Dear Anna,

A running crack in a thick plate delivers to its tip the energy $G$ per unit of new crack area. For mode I in plane strain, at a speed $v$ below the shear wave speed and different from the Rayleigh speed, the stress intensity factor $K$ fixes it:
\begin{equation}
G=\frac{1-\nu^2}{E}\,A(v)\,K^2,\qquad
A(v)=\frac{v^2\alpha_d}{(1-\nu)\,c_s^2\,D}.
\label{result}
\end{equation}
The symbols are
\begin{equation}
D=4\alpha_d\alpha_s-(1+\alpha_s^2)^2,\quad
\alpha_d^2=1-\frac{v^2}{c_d^2},\quad
\alpha_s^2=1-\frac{v^2}{c_s^2},
\end{equation}
with both roots taken positive. I derive this twice, first from the energy flux into a singular tip and then from the work done in a cohesive zone.

\section*{Conventions}

The solid is isotropic and linearly elastic, with Young's modulus $E$, Poisson ratio $\nu$ with $0\le\nu<1/2$, density $\rho$ and Lam\'e constants $\lambda$ and $\mu=E/[2(1+\nu)]$. Its wave speeds obey $\rho c_d^2=\lambda+2\mu$ and $\rho c_s^2=\mu$. Hence
\begin{equation}
(\lambda+2\mu)(1-\alpha_d^2)=\rho v^2=\mu(1-\alpha_s^2).
\label{rho}
\end{equation}
The crack moves steadily in the $+x$ direction. I use coordinates that travel with the tip, so every field depends on $x$ and $y$ alone, and a time derivative at a fixed material point is $-v\,\partial_x$. The crack lies on $y=0$, $x<0$. A comma denotes a derivative, as in $u_{y,x}=\partial_x u_y$. The factor $K$ belongs to the moving crack: $\sigma_{yy}=K/\sqrt{2\pi x}$ on the line ahead of the tip. I abbreviate $m=1+\alpha_s^2$, so that $2-m=v^2/c_s^2$.

\section*{First derivation: energy flux into a singular tip}

\textbf{The field.} Write $u_x=\phi_{,x}+\psi_{,y}$ and $u_y=\phi_{,y}-\psi_{,x}$. The equations of motion are satisfied if
\begin{equation}
\alpha_d^2\phi_{,xx}+\phi_{,yy}=0,\qquad
\alpha_s^2\psi_{,xx}+\psi_{,yy}=0 .
\end{equation}
In the upper half-plane these are solved by potentials with
\begin{equation}
\phi_{,xx}=\mathrm{Re}\,f(z_d),\qquad \psi_{,xx}=\mathrm{Im}\,g(z_s),
\end{equation}
where $z_d=x+i\alpha_d y$, $z_s=x+i\alpha_s y$, and $f$ and $g$ are analytic. Hooke's law and (\ref{rho}) then give
\begin{align}
\sigma_{yy}/\mu&=-m\,\mathrm{Re}f-2\alpha_s\,\mathrm{Re}\,g, &
\sigma_{xy}/\mu&=-2\alpha_d\,\mathrm{Im}f-m\,\mathrm{Im}\,g,\\
u_{x,x}&=\mathrm{Re}f+\alpha_s\,\mathrm{Re}\,g, &
u_{y,x}&=-\alpha_d\,\mathrm{Im}f-\mathrm{Im}\,g .
\end{align}

The shear stress vanishes on the whole line $y=0$: by symmetry ahead of the tip, and because the faces are free behind it. The choice $f=mC\,z^{p}$, $g=-2\alpha_d C\,z^{p}$ with real $C$ achieves this. It also makes $u_{y,x}$ vanish ahead of the tip. On $y=0$ the opening stress is $\mu CD\,\mathrm{Re}\,x^{p}$. It vanishes for $x<0$ if $\cos p\pi=0$. Finite elastic energy in a disc around the tip requires $p>-1$, and the most singular admissible power is therefore $p=-1/2$. The definition of $K$ fixes the amplitude:
\begin{equation}
C=\frac{K}{\mu D\sqrt{2\pi}} .
\label{amp}
\end{equation}

\textbf{The flux.} Surround the tip by a contour that starts on the lower face, ends on the upper face and travels with the tip. Let $\mathbf n$ be its outward normal, $W$ the strain energy density and $T=\rho v^2u_{i,x}u_{i,x}/2$ the kinetic energy density. Tractions on the contour do work on the interior at the rate $-v\,\sigma_{ij}n_ju_{i,x}$ per unit length. The contour also sweeps up material, which brings in energy at the rate $v(W+T)n_x$. The energy inside is constant in steady motion, so the inflow is consumed at the tip. Division by $v$ gives
\begin{equation}
G=\int\left[(W+T)n_x-\sigma_{ij}n_ju_{i,x}\right]ds .
\label{flux}
\end{equation}
The integral is the same for all such contours. Indeed, $\sigma_{ij,j}=\rho v^2u_{i,xx}$ and $W_{,x}=\sigma_{ij}u_{i,jx}$ give
\begin{equation}
\partial_x(W+T)-\partial_j(\sigma_{ij}u_{i,x})=0,
\end{equation}
and the free faces, on which $n_x=0$, contribute nothing.

\textbf{The contour.} Apply (\ref{flux}) to the singular field, continued over the whole plane. Take the two lines $y=\pm h$, joined by vertical segments at $x=\pm L$. The integrand on these segments is of order $1/L$ and their length is of order $h$, so they drop out as $L\to\infty$. On the horizontal lines $n_x=0$, and by symmetry both contribute equally:
\begin{equation}
G=-2\int_{-\infty}^{\infty}\left(\sigma_{yy}u_{y,x}+\sigma_{xy}u_{x,x}\right)_{y=h}dx .
\label{line}
\end{equation}
Let $P=(x+i\alpha_dh)^{-1/2}$ and $Q=(x+i\alpha_sh)^{-1/2}$. The four factors become
\begin{align}
\sigma_{yy}&=\mu C\left(-m^2\,\mathrm{Re}P+4\alpha_d\alpha_s\,\mathrm{Re}\,Q\right), \\
u_{y,x}&=C\left(-\alpha_dm\,\mathrm{Im}P+2\alpha_d\,\mathrm{Im}\,Q\right),\\
\sigma_{xy}&=2\mu C\alpha_dm\left(-\mathrm{Im}P+\mathrm{Im}\,Q\right), \\
u_{x,x}&=C\left(m\,\mathrm{Re}P-2\alpha_d\alpha_s\,\mathrm{Re}\,Q\right).
\end{align}
When the products are added, the terms in $\mathrm{Re}P\,\mathrm{Im}\,Q$ have coefficients $-2\alpha_dm^2$ and $+2\alpha_dm^2$. Those in $\mathrm{Re}\,Q\,\mathrm{Im}P$ have $-4\alpha_d^2\alpha_sm$ and $+4\alpha_d^2\alpha_sm$. Both pairs cancel, which leaves
\begin{equation}
\mu C^2\alpha_d(2-m)\left[-m^2\,\mathrm{Re}P\,\mathrm{Im}P+4\alpha_d\alpha_s\,\mathrm{Re}\,Q\,\mathrm{Im}\,Q\right].
\end{equation}
Since $2\,\mathrm{Re}P\,\mathrm{Im}P=\mathrm{Im}P^2$,
\begin{equation}
\int_{-\infty}^{\infty}\mathrm{Re}P\,\mathrm{Im}P\,dx
=-\frac12\int_{-\infty}^{\infty}\frac{\alpha_dh\,dx}{x^2+\alpha_d^2h^2}=-\frac{\pi}{2},
\end{equation}
and the integral with $Q$ has the same value. The bracket therefore integrates to $-\pi D/2$. With (\ref{line}) and (\ref{amp}),
\begin{equation}
G=\pi\mu C^2\alpha_d(2-m)D=\frac{v^2\alpha_d}{2\mu c_s^2D}\,K^2 .
\label{first}
\end{equation}
Because $(1-\nu^2)/E=(1-\nu)/(2\mu)$, this is (\ref{result}).

In a finite plate the field near the tip is this singular field plus terms that I take to be bounded there. On a circle of radius $r$ these terms change the integrand of (\ref{flux}) by order $r^{-1/2}$, and hence the integral by order $r^{1/2}$. The change vanishes as $r\to0$, so (\ref{first}) stands.

\section*{Second derivation: work in a cohesive zone}

\textbf{Surface compliance.} Now forget the singular tip and consider the upper half of the body, $y>0$. Its surface carries a normal stress $\sigma_{yy}=S(x)$ and no shear stress, and the pattern moves at speed $v$. Decompose it into waves $e^{ikx}$. The displacement of each wave is a sum of a curl-free part and a divergence-free part, both decaying with depth:
\begin{equation}
\begin{pmatrix}u_x\\u_y\end{pmatrix}=
a_1\begin{pmatrix}ik\\-\alpha_d|k|\end{pmatrix}e^{ikx-\alpha_d|k|y}
+a_2\begin{pmatrix}\alpha_s|k|\\ik\end{pmatrix}e^{ikx-\alpha_s|k|y}.
\end{equation}
On the surface, Hooke's law and (\ref{rho}) give the amplitudes
\begin{align}
\hat\sigma_{xy}/\mu&=-2i\alpha_dk|k|\,a_1-mk^2a_2,\\
\hat\sigma_{yy}/\mu&=mk^2a_1-2i\alpha_sk|k|\,a_2 .
\end{align}
Zero shear stress requires $a_2=-2i\alpha_d\,\mathrm{sgn}(k)\,a_1/m$. Then
\begin{equation}
\hat S=-\frac{\mu k^2D}{m}\,a_1,\qquad
\hat u_y=\frac{\alpha_d(2-m)|k|}{m}\,a_1 ,
\end{equation}
and the ratio of the two is
\begin{equation}
\hat S=-M|k|\,\hat u_y,\qquad M=\frac{\mu D}{\alpha_d(2-m)}=\frac{\mu c_s^2D}{v^2\alpha_d} .
\label{stiff}
\end{equation}
The number $M$ is a surface stiffness that depends on the speed.

\textbf{An analytic function.} Let $w=u_{y,x}$ be the surface slope, with $\hat w=ik\hat u_y$. Equation (\ref{stiff}) becomes $\hat S=iM\,\mathrm{sgn}(k)\,\hat w$. The combination
\begin{equation}
F=S+iMw
\end{equation}
has the transform $iM[\mathrm{sgn}(k)+1]\hat w$, which vanishes for $k<0$. It is built from waves $e^{ikx}$ with $k>0$ and thus extends to a function $F(z)$, $z=x+iy$, that is analytic in the upper half-plane.

\textbf{The cohesive zone.} Let the crack open gradually. For $x>0$ the body is intact, so $w=0$. For $-R<x<0$ the faces separate by $\delta=2u_y$ and attract each other with a traction $S$ that depends on $\delta$. For $x<-R$ the attraction has ceased and $S=0$. The zone is small compared with the body, so far from the zone $F(z)$ approaches $K/\sqrt{2\pi z}$. Near the axis $F$ is taken to be square integrable.

Integrate $F^2$ along the real axis and close the path by a large semicircle in the upper half-plane. The total is zero by Cauchy's theorem. The semicircle contributes $(K^2/2\pi)\,i\pi$, and hence
\begin{equation}
\int_{-\infty}^{\infty}\left(S^2-M^2w^2+2iMSw\right)dx=-\frac{iK^2}{2}.
\end{equation}
The imaginary part is
\begin{equation}
-\int_{-\infty}^{\infty}S\,w\,dx=\frac{K^2}{4M}.
\label{sw}
\end{equation}
The product $Sw$ vanishes outside the cohesive zone. As the crack passes, each point of the crack plane runs once through the full separation, from $\delta=0$ to its value $\delta_*$ at $x=-R$. The work done against the attraction per unit area is
\begin{equation}
G=\int_0^{\delta_*}S\,d\delta=-2\int_{-R}^{0}S\,w\,dx=\frac{K^2}{2M}.
\label{second}
\end{equation}
Inserting $M$ reproduces (\ref{first}), and hence (\ref{result}), for any traction law that admits such a steady solution.

\textbf{A solvable case.} Let the attraction have the constant value $S_0$. For $M>0$, the function
\begin{equation}
F(z)=\frac{2S_0}{\pi}\arctan\sqrt{R/z}
\end{equation}
meets all the conditions, with the branch continued from the positive axis through the upper half-plane. Its decay at large $z$ gives $K=S_0\sqrt{8R/\pi}$. Inside the zone the slope is $w=-(2S_0/\pi M)\,\mathrm{artanh}\sqrt{|x|/R}$, and its integral gives $\delta_*=4S_0R/(\pi M)$. The work $S_0\delta_*=4S_0^2R/(\pi M)$ equals $K^2/(2M)$.

\section*{From rest to the Rayleigh speed}

Let $\beta=v^2/c_s^2$ and $\kappa=c_s^2/c_d^2=(1-2\nu)/(2-2\nu)$. For small $\beta$ one finds $D=2(1-\kappa)\beta+\dots=\beta/(1-\nu)+\dots$, so $A\to1$ and (\ref{result}) reduces to the static formula.

To find the zeros of $D$, multiply it by $4\alpha_d\alpha_s+m^2$, which is positive for $0<\beta<1$:
\begin{equation}
D\left(4\alpha_d\alpha_s+m^2\right)=-\beta\,p(\beta),\quad
p=\beta^3-8\beta^2+(24-16\kappa)\beta-16(1-\kappa).
\label{cubic}
\end{equation}
For $0\le\nu<1/2$ we have $0<\kappa\le1/2$. Then $p(0)<0$ and $p(1)=1$. The derivative $p'$ decreases on $[0,1]$ to $p'(1)=11-16\kappa\ge3$, so $p$ rises throughout. It has one root there, and the root is simple. The corresponding speed is the Rayleigh speed $c_R$. Thus $D$ is positive for $0<v<c_R$, crosses zero at $c_R$ and is negative for $c_R<v<c_s$.

At fixed $K$, therefore, $A$ and $G$ diverge as $1/(c_R-v)$ when $v$ approaches $c_R$ from below. Equation (\ref{stiff}) shows why: at $c_R$ the stiffness $M$ vanishes, and a surface wave travels without any applied stress. If the fracture energy is finite instead, $K$ must tend to zero. Between $c_R$ and $c_s$, a nonzero $K$ would make $G$ negative, so a tip that consumes energy cannot run there in a steady mode I state with $K\ne0$.

The reciprocal factor $1/A$ is plotted against $v/c_s$, up to a speed somewhat above $c_R$, for an assumed Poisson ratio $\nu=$ 0.35. It falls from close to 1 at low speed, slowly at first and then ever more steeply, and crosses zero at $c_R$, where $A$ itself diverges. Beyond the crossing it is negative, and so is $G$ for any nonzero $K$.

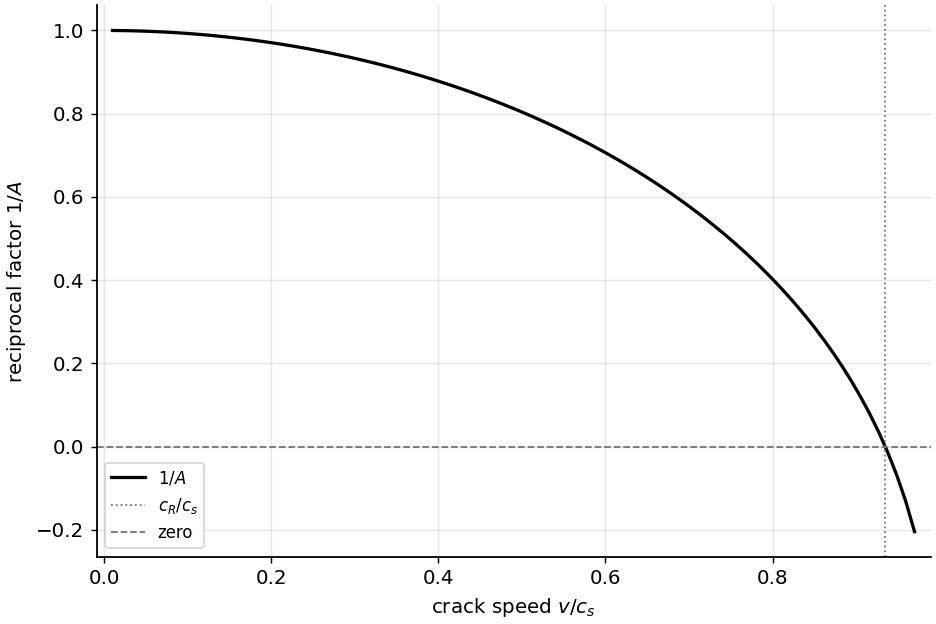

\section*{A crack at 500 m/s}

Take a model plate of brittle moulding polymer in a chip package, thick enough for plane strain. I assume $E=$ 4 GPa, $\nu=$ 0.35 and $\rho=$ 1200 kg/m$^3$. I also assume that the opening stress is 40 MPa at a distance of 0.1 mm ahead of the tip, within the range of the singular field. This gives $K=$ 1.00 MPa\,m$^{1/2}$.

The speeds are $c_d=$ 2313 m/s, $c_s=$ 1111 m/s and $c_R=$ 1039 m/s. At 500 m/s the formula gives $D=$ 0.257 and $A=$ 1.19, hence $G=$ 261 J/m$^2$. The static formula with the same $K$ would give 221 J/m$^2$.

The table repeats this at other speeds. Its third column keeps $K$ fixed. Its last column holds $G$ at the value found for 500 m/s and lists the $K$ that the moving tip then needs.

\begin{center}
\begin{tabular}{cccc}
$v$ (m/s) & $A$ & $G$ (J/m$^2$) & $K$ (MPa\,m$^{1/2}$)\\ \hline
250 & 1.04 & 229 & 1.07\\
500 & 1.19 & 261 & 1.00\\
750 & 1.63 & 360 & 0.855\\
1000 & 7.20 & 1590 & 0.407
\end{tabular}
\end{center}

When you convert a measured near-tip stress into $G$, use the $K$ read at the moving tip. A $K$ calculated for a stationary crack under the same loads is a different input.

\section*{What each route assumes}

Both routes assume an isotropic, linearly elastic solid outside the place where fracture occurs, plane strain, mode I symmetry, a straight path and steady motion with $0<v<c_s$ and $v\ne c_R$.

The first route also assumes a sharp tip with traction-free faces right up to it, finite energy in any disc around it, and bounded corrections to the singular field. It needs no law for the separation of the faces, because the energy is counted as it crosses a contour.

The second route replaces the sharp tip by a cohesive zone on the crack line. It assumes that the traction depends on the opening, that no shear traction acts, that $F$ is square integrable near the axis, and that the zone is small enough for the field around it to approach $K/\sqrt{2\pi z}$. It needs no singular stress at the tip, because the energy is counted where the faces separate.

Yours,\\
Paul